\section{Miscut law for step-flow removal}

A crystal surface tilted by a small angle from a terrace plane is a staircase: flat terraces separated by steps. In the model of catalyst-referred etching used here, material leaves at the step edges alone, so the surface is lowered by the retreat of its steps. The model crystal represents a zinc oxide wafer with a miscut of 0.5$^\circ$. The question is how its removal rate responds when the miscut, the step height, the temperature or the supply of reactive species is changed.

\subsection*{The law and the reference state}

The steps are straight, parallel and equally spaced, and each has height $h$. The axis $x$ lies in the terrace plane, perpendicular to the steps, and points down the staircase. The height $z$ is measured along the terrace normal. The miscut $\theta$, with $0<\theta<90^\circ$, is the angle between the mean surface and the terrace plane, so the terrace width $w$, measured along $x$, satisfies
\begin{equation}
\tan\theta=\frac{h}{w}.
\end{equation}
All steps retreat toward negative $x$ at the same lateral speed $u>0$. A fixed position $x$ is therefore passed by one step in each interval $w/u$, and each passage lowers the surface there by $h$. The removal rate $v$, defined as the time-averaged lowering along the terrace normal at fixed $x$, is
\begin{equation}
v=\frac{h}{w/u}=u\,\frac{h}{w}=u\tan\theta .
\end{equation}
The height $h$ cancels when $u$ and $\theta$ are both held fixed. The rate measured along the normal of the mean surface is $v\cos\theta=u\sin\theta$; below, $v$ refers to the terrace normal throughout.

The reference state has an assumed step height $h=$ 0.5 nm and an assumed step speed $u=$ 1 nm/s. Its terraces are 57.3 nm wide, and a step passes a given point every 57.3 s. In a run of 3600 s the depth removed is
\begin{equation}
d=v\,t_{\mathrm{run}}=u\,t_{\mathrm{run}}\tan\theta ,
\end{equation}
which is 31.4 nm. Every change below starts from this state and keeps the run time.

\subsection*{Change 1: the miscut is doubled}

The miscut rises to 1.0$^\circ$, while $u$ and $h$ are held fixed.

\textbf{Reasoning.} A steeper staircase with steps of the same height has narrower terraces. More steps pass a given point per unit time, and each removes the same height, so the rate rises. Because the tangent is convex between $0$ and $90^\circ$ and vanishes at zero, doubling the angle more than doubles the rate, as long as the doubled angle stays below $90^\circ$.

\textbf{Calculation.} The ratio of the new rate $v'$ to the old one is
\begin{equation}
\frac{v'}{v}=\frac{\tan 2\theta}{\tan\theta}=\frac{2}{1-\tan^2\theta}.
\end{equation}
It exceeds 2 by 1.52 × 10⁻⁴, and the depth becomes 62.8 nm.

The same law gives the effect of a small local deviation $\delta\theta$ of the miscut. To first order, with angles in radians,
\begin{equation}
\frac{\delta v}{v}=\frac{\delta\theta}{\sin\theta\cos\theta}=\frac{2\,\delta\theta}{\sin 2\theta}.
\end{equation}
A region tilted by 0.05$^\circ$ more than the reference is removed faster by 10.0\%. A deviation of opposite sign gives, to this order, a decrease of the same size.

\subsection*{Change 2: steps merge in pairs}

Neighbouring steps merge into steps of height $2h$. The miscut is unchanged, and the merged steps are taken to retreat at the same speed $u$.

\textbf{Reasoning.} Each passage now removes twice the height. At fixed miscut the merged steps are also twice as far apart, so passages occur half as often. The two effects cancel.

\textbf{Calculation.} The new terrace width is $2h/\tan\theta=2w$, and therefore
\begin{equation}
v'=u\,\frac{2h}{2w}=u\tan\theta=v .
\end{equation}
The depth stays at 31.4 nm, while the interval between passages grows to 115 s.

The quantity held fixed decides the answer. If the height were doubled at fixed terrace width $w$ instead, $\tan\theta$ would double, and so would $v$. That increase comes from the changed tilt, in accordance with the same law.

\subsection*{Change 3: the temperature is raised}

The temperature rises from $T_1=$ 300 K, at which the reference speed applies, to $T_2=$ 320 K. The step speed is assumed to follow an Arrhenius law with a temperature-independent prefactor and an assumed activation energy $E_a=$ 0.5 eV. The miscut and the step height are held fixed.

\textbf{Reasoning.} The geometry of the staircase does not change. A positive activation energy makes every step faster, and $v$ is proportional to $u$, so the removal rate rises by the same factor as the step speed.

\textbf{Calculation.} With the Boltzmann constant $k_B$, the factor is
\begin{equation}
f=\frac{v'}{v}=\frac{u(T_2)}{u(T_1)}
=\exp\!\left[\frac{E_a}{k_B}\left(\frac{1}{T_1}-\frac{1}{T_2}\right)\right].
\end{equation}
Its value is 3.35, and the depth becomes 105 nm.

A smaller miscut can offset the faster steps. The original rate is restored at $T_2$ when the new miscut $\theta_r$ satisfies $f\tan\theta_r=\tan\theta$, or
\begin{equation}
\theta_r=\arctan\!\left(\frac{\tan\theta}{f}\right),
\end{equation}
which is 0.149$^\circ$.

\subsection*{Change 4: the steps are limited by supply}

The condition of fixed $u$ is now replaced by a model for $u$. Reactive species arrive uniformly on the terraces, with $J$ arrivals per area and time. They diffuse with coefficient $D$ and leave the surface unreacted after a mean time $\tau$. Those that reach a step edge are consumed there at once, and each consumed species removes a crystal volume $\Omega$. Step motion is neglected in the diffusion problem. The areal density $n(x)$ on a terrace between edges at $x=0$ and $x=w$ then obeys
\begin{equation}
D\,\frac{d^2n}{dx^2}-\frac{n}{\tau}+J=0,\qquad n(0)=n(w)=0 .
\end{equation}
With the diffusion length $\lambda=\sqrt{D\tau}$, the solution is
\begin{equation}
n(x)=J\tau\left[1-\frac{\cosh\!\big((x-w/2)/\lambda\big)}{\cosh\!\big(w/2\lambda\big)}\right].
\end{equation}
The number of species reaching one edge, per edge length and time, is
\begin{equation}
D\left.\frac{dn}{dx}\right|_{x=0}=J\lambda\tanh\frac{w}{2\lambda}.
\end{equation}
Each step is fed from the terraces on both its sides. A step of height $h$ removes a volume $uh$ per length and time, so the volume balance reads
\begin{equation}
uh=2\Omega J\lambda\tanh\frac{w}{2\lambda}.
\end{equation}
The miscut law remains valid with this value of $u$. Insertion into $v=uh/w$ gives
\begin{equation}
v=\Omega J\,\frac{\tanh s}{s},\qquad s=\frac{w}{2\lambda}=\frac{h}{2\lambda\tan\theta}.
\end{equation}
The diffusion length is assumed to be 20 nm, and $\Omega J$ is set so that the reference state keeps its step speed. The reference value of $s$ is then 1.43. Since $(\tanh s)/s$ tends to 1 as $s\to0$ and is smaller for $s>0$, the rate cannot exceed $\Omega J$. This bound corresponds to a depth of 50.4 nm per run.

\textbf{Reasoning for a doubled miscut.} Narrower terraces let a larger fraction of the species reach an edge before leaving, so the removal rate rises. Each step, however, collects from a smaller area and slows down. The rate therefore rises by a smaller factor than in Change 1.

\textbf{Calculation.} The new argument is $s'=s\tan\theta/\tan2\theta$, and
\begin{equation}
\frac{v'}{v}=\frac{s\tanh s'}{s'\tanh s}
=\frac{\tanh s'}{\tanh s}\,\frac{\tan2\theta}{\tan\theta}.
\end{equation}
The first factor on the right is the change of the step speed, 0.689. The product is 1.38, and the depth becomes 43.3 nm.

\textbf{Reasoning for merged steps.} At the original miscut, pairs of steps again merge into steps of height $2h$, which consume arriving species under the same edge condition. The terraces become twice as wide, so a species has on average farther to travel and is more likely to leave unreacted. The removal rate falls. A merged step still collects more than a single step did, while the number of steps is halved, so the rate stays above half its old value.

\textbf{Calculation.} The merger replaces $s$ by $2s$. The identity $\tanh2s=2\tanh s/(1+\tanh^2s)$ then gives
\begin{equation}
\frac{v'}{v}=\frac{\tanh 2s}{2\tanh s}=\frac{1}{1+\tanh^2 s}.
\end{equation}
This factor is 0.557, and the depth becomes 17.5 nm. The step speed changes by the same factor, because $\theta$ is fixed and $v=u\tan\theta$.

How does the removed depth depend on the miscut when the supply, rather than the step speed, is held fixed? The plot compares the two conditions for a run of 3600 s, with $u=$ 1 nm/s in the fixed-speed case, and with $\lambda=$ 20 nm and $\Omega J$ at its reference value for steps of height $h=$ 0.5 nm and $2h$ in the supply-limited case. At fixed speed the depth keeps rising with the miscut, whereas both supply-limited curves bend toward the common bound, the one for merged steps lying lower throughout.

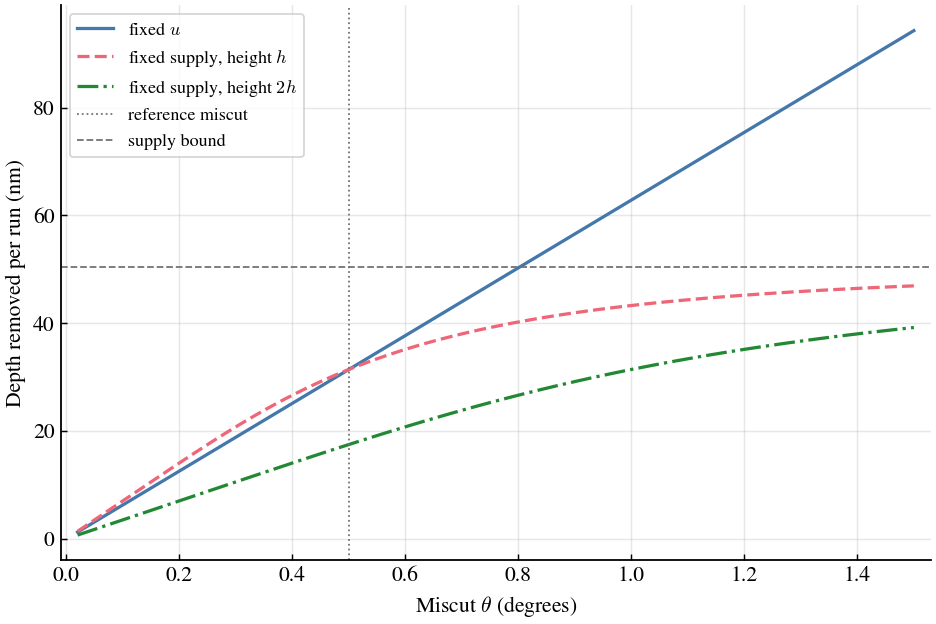

\subsection*{Comparison of the responses}

The table collects the factors by which step speed and removal rate change from the reference state.

\begin{center}
\begin{tabular}{lcc}
\hline
Change & $u'/u$ & $v'/v$ \\
\hline
Miscut doubled, $u$ fixed & 1 & 2.00 \\
Steps paired, $u$ and $\theta$ fixed & 1 & 1 \\
Temperature raised, $\theta$ fixed & 3.35 & 3.35 \\
Miscut doubled, supply fixed & 0.689 & 1.38 \\
Steps paired, supply and $\theta$ fixed & 0.557 & 0.557 \\
\hline
\end{tabular}
\end{center}

In every row the rate factor equals the speed factor times the ratio of the tangents. A prediction therefore takes two steps: find how the change acts on $\tan\theta$, then find how it acts on $u$. Step height drops out when both are held fixed. It returns in the supply-limited model because there $u$ itself depends on $h$, through the volume balance and through the terrace width.